# Hyperfine collapse at high $J$: the assumption $J\gg I$

## Where the assumption enters

Consider a symmetric top with rotational quantum numbers $J$ and $K\ge 0$ and one nucleus of spin $I\ge 1$ on its symmetry axis. Write $\chi=eQq/h$, where $eQ$ is the nuclear quadrupole moment and $q$ is the second derivative of the electrostatic potential along the axis at the nucleus. Two premises hold throughout: the quadrupole coupling is the sole hyperfine interaction, and it is treated in first order, within a level of given $J$ and $K$.

The total angular momentum is $\mathbf F=\mathbf J+\mathbf I$. For $J\ge I$ the label $m=F-J$ runs from $-I$ to $I$. With $S=I(I+1)$, Casimir's formula for the energy is

$$
\frac{E_Q}{h}=\chi\,gY,\qquad g=\frac{3}{J(J+1)}K^2-1,\qquad
Y=\frac{\tfrac34C(C+1)-S\,J(J+1)}{2I(2I-1)(2J-1)(2J+3)},\tag{1}
$$

where $C=F(F+1)-J(J+1)-S$ is the eigenvalue of $2\,\mathbf I\cdot\mathbf J$. Put $x=J+\tfrac12$. Then $J(J+1)=x^2-\tfrac14$, $(2J-1)(2J+3)=4(x^2-1)$, and

$$
C=2xm+m^2-S.\tag{2}
$$

The assumption $J\gg I$ enters here. The projection of the spin on $\mathbf J$, defined as $\mathbf I\cdot\mathbf J/x$, equals $m-(S-m^2)/2x$. Keeping the first term identifies $m$ with that projection and discards what the transverse part of the spin adds to the length of $\mathbf F$. To the same order $C(C+1)$ becomes $4x^2m^2$, and for large $x$ at fixed $K/x$

$$
\frac{E_Q}{h}\to\chi\,a_m\left(3\frac{K^2}{x^2}-1\right),\qquad a_m=\frac{3m^2-S}{8I(2I-1)}.\tag{3}
$$

Writing $J$ for $x$ leaves this limit unchanged.

At fixed $K/x$ the level shifts (3) do not shrink as $J$ grows. The collapse takes place in the spectrum. In the line $J\to J+1$, $\Delta K=0$, the main components $F\to F+1$ keep $m$, so their displacements are differences between neighbouring values of one smooth function of $x$. Let $n=J+1$, so that the two levels lie at $x=n\mp\tfrac12$, and let $\nu_0$ be the line frequency without hyperfine coupling. Differentiating (3) at fixed $K$ and setting $x=n$ gives

$$
\nu_m-\nu_0\simeq-6\chi\,a_m\frac{K^2}{n^3}.\tag{4}
$$

The components spread as $\chi K^2/J^3$, and because $a_m$ is even in $m$, the components $+m$ and $-m$ coincide. At $K=0$, Eq. (4) gives no splitting, so any spread there comes from the discarded terms.

## The first correction

Inserting the whole of (2) into (1) gives

$$
Y=\frac{(3m^2-S)\,x^2+\tfrac32m(2m^2-2S+1)\,x+r_m}{8I(2I-1)(x^2-1)},\tag{5}
$$

with $r_m=\tfrac34(m^2-S)(m^2-S+1)+\tfrac14S$. Expansion in $1/x$ yields

$$
Y=a_m+\frac{b_m}{x}+O(x^{-2}),\qquad b_m=\frac{3m(2m^2-2S+1)}{16I(2I-1)}.\tag{6}
$$

At fixed $K/x$ the factor $g$ differs from $3(K/x)^2-1$ by terms of order $x^{-2}$, so $b_m$ carries the whole correction of order $1/x$. Differentiating $\chi[3(K/x)^2-1](a_m+b_m/x)$ at fixed $K$ now gives

$$
\nu_m-\nu_0=\chi\left[-6a_m\frac{K^2}{n^3}+\frac{b_m}{n^2}\left(1-\frac{9K^2}{n^2}\right)\right]+O\!\left(\frac{\chi}{n^3}\right).\tag{7}
$$

Orders are counted at fixed $K/n$. The remainder contains the derivative of the $O(x^{-2})$ terms and the error of replacing a centred difference by a derivative.

The coefficient $b_m$ is odd in $m$, so the correction splits each $\pm m$ pair. At $K=0$ it is the leading term, and the components spread as $\chi/J^2$. It changes sign at $K=n/3$.

## The satellites

Finite $J$ also gives strength to components that change $m$. The dipole operator does not act on the nuclear spin. With hyperfine levels populated in proportion to their degeneracy, the fraction of the line strength in $F\to F'$ is therefore

$$
w_{FF'}=\frac{(2F+1)(2F'+1)}{2I+1}\begin{Bmatrix}J&F&I\\F'&J+1&1\end{Bmatrix}^2 .
$$

For $F'=F=n-1+m$, the algebraic form of the $6j$ symbol gives

$$
w_{FF}=\frac{(2F+1)(2n+m+I)(2n+m-I-1)(I+m)(I-m+1)}{4(2I+1)F(F+1)\,n(4n^2-1)}
\simeq\frac{(I+m)(I-m+1)}{2(2I+1)\,n^2}.\tag{8}
$$

Summed over $m$, the large-$n$ form is $S/3n^2$. The $\Delta F=0$ satellites thus weaken as $1/J^2$.

## Closed form for spin 3/2

Take $I=\tfrac32$ and $J\ge2$. Let $s$ be the sign of $m$, and let $\sigma=+1$ for $|m|=\tfrac32$ and $\sigma=-1$ for $|m|=\tfrac12$. Then $a_m=\sigma/8$, $b_m=-3s/16$, and (5) reduces to

$$
Y=\frac{\sigma}{8}-\frac{3(sx-1)}{16(x^2-1)}.\tag{9}
$$

The upper and lower levels have $g=\frac{3}{n(n\pm1)}K^2-1$. Subtracting their energies, with no expansion in $1/n$, places the four main components at

$$
\nu_m=\bar\nu-\tfrac12\sigma D+\tfrac12s\,\delta,
$$

where $\bar\nu$ is their unweighted mean and

$$
D=\frac{3\chi K^2}{2n(n^2-1)},\qquad
\delta=\frac{3\chi}{2(4n^2-1)(4n^2-9)}\left[\frac{3(12n^2-7)}{n^2-1}K^2-4n^2-3\right].\tag{10}
$$

Here $D$ is the centre of the $|m|=\tfrac12$ pair minus the centre of the $|m|=\tfrac32$ pair, and $\delta=\nu_{|m|}-\nu_{-|m|}$ is the splitting within either pair. The quartet has the total width $|D|+|\delta|$. The leading terms of (10),

$$
D_0=\frac{3\chi K^2}{2n^3},\qquad \delta_1=\frac{3\chi}{8n^2}\left(\frac{9K^2}{n^2}-1\right),\tag{11}
$$

are those given by (7): $D_0$ is the prediction of the limit, and $\delta_1$ is the first correction. Their ratio is

$$
\left|\frac{\delta_1}{D_0}\right|=\frac{1}{4n}\left|\frac{n^2}{K^2}-9\right|.\tag{12}
$$

For $n/3\le K<n$ it stays below $2/n$. For $K\ll n$ it approaches $\tfrac14\,n/K^2$, which grows with $J$ at fixed $K$. It equals one at

$$
K_c=\frac{n}{\sqrt{4n+9}}.\tag{13}
$$

The pairing of $+m$ with $-m$ therefore requires $K^2\gg n/4$ in addition to $J\gg I$. For $|\delta|>2|D|$ the components group by the sign of $m$ instead, since the gap $|\delta|-|D|$ between the two groups then exceeds the spacing $|D|$ within each. At $K=0$, where $D$ vanishes, $m=\tfrac32$ coincides with $m=\tfrac12$, and $m=-\tfrac32$ with $m=-\tfrac12$.

## Size in a submillimetre $K$ ladder

Take a model top of the CH₃Cl kind, with an assumed spin $I=\tfrac32$, an assumed coupling $\chi$ = −75 MHz and an assumed rotational constant $B$ = 13 GHz. The numbers below belong to this model. A $K$ ladder is the set of lines $K=0,\dots,J$ of one transition $J\to J+1$. Each quartet is referred to its own $\nu_0$, and the rigid-rotor value $2Bn$ serves where an absolute frequency is needed. For $n$ = 24, at 624 GHz, Eqs. (10) and (11) give:

| $K$ | $D$ (kHz) | $\delta_1$ (kHz) | $\delta$ (kHz) | $\lvert\delta/D\rvert$ |
|---|---|---|---|---|
| 0 | 0 | 48.83 | 49.10 | – |
| 1 | -8.2 | 48.07 | 48.34 | 5.93 |
| 2 | -32.6 | 45.78 | 46.04 | 1.41 |
| 3 | -73.4 | 41.96 | 42.20 | 0.575 |
| 6 | -293.5 | 21.36 | 21.50 | 0.0733 |
| 8 | -521.7 | 0 | 0.03 | 5.4 × 10⁻⁵ |
| 12 | -1173.9 | -61.04 | -61.32 | 0.0522 |
| 23 | -4312.5 | -354.77 | -356.54 | 0.0827 |

The difference $\delta-\delta_1$ is linear in $K^2$, so its magnitude is greatest at an end of the ladder; it reaches 1.8 kHz at $K=23$. The crossover (13) lies at $K_c$ = 2.34. The correction thus exceeds the pair separation for $K\le2$, whereas at the top of the ladder it is 8.3% of it. By (8), the $\Delta F=0$ satellites together carry 0.22% of each line.

For $n$ = 12, at 312 GHz, the $K=0$ splitting is 200 kHz and $K_c$ = 1.59. For $n$ = 36, at 936 GHz, they are 21.8 kHz and 2.91. The splitting falls with increasing $J$, while the range of $K$ over which it dominates widens.

For a Maxwell velocity distribution at temperature $T$ and molecular mass $M$, the Doppler full width at half maximum is $(\nu_0/c)\sqrt{8k_BT\ln2/M}$. With $T$ = 300 K and $M$ = 50 amu it is 1.09 MHz for the tabulated ladder. The pair separation $|D|$ exceeds this width from $K=12$ upward, while the splitting $|\delta|$ that the assumption $J\gg I$ omits is at most 0.33 of it.

The pair separation $|D|$, rising as $K^2$, overtakes the splitting $|\delta|$ near $K_c$ = 2.34 and stays above it for the rest of the ladder. The figure shows both from Eq. (10) on logarithmic axes, for $n$ = 24 and $\chi$ = −75 MHz, with $K$ treated as continuous. The splitting dips to zero near $K=n/3$, where $\delta$ changes sign, and then grows again, but only $|D|$ reaches the Doppler width.

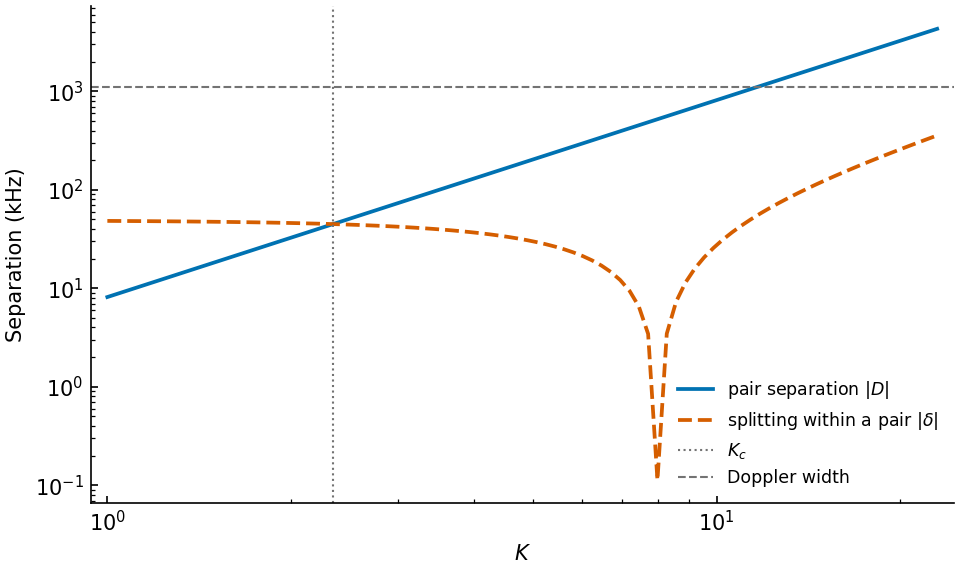

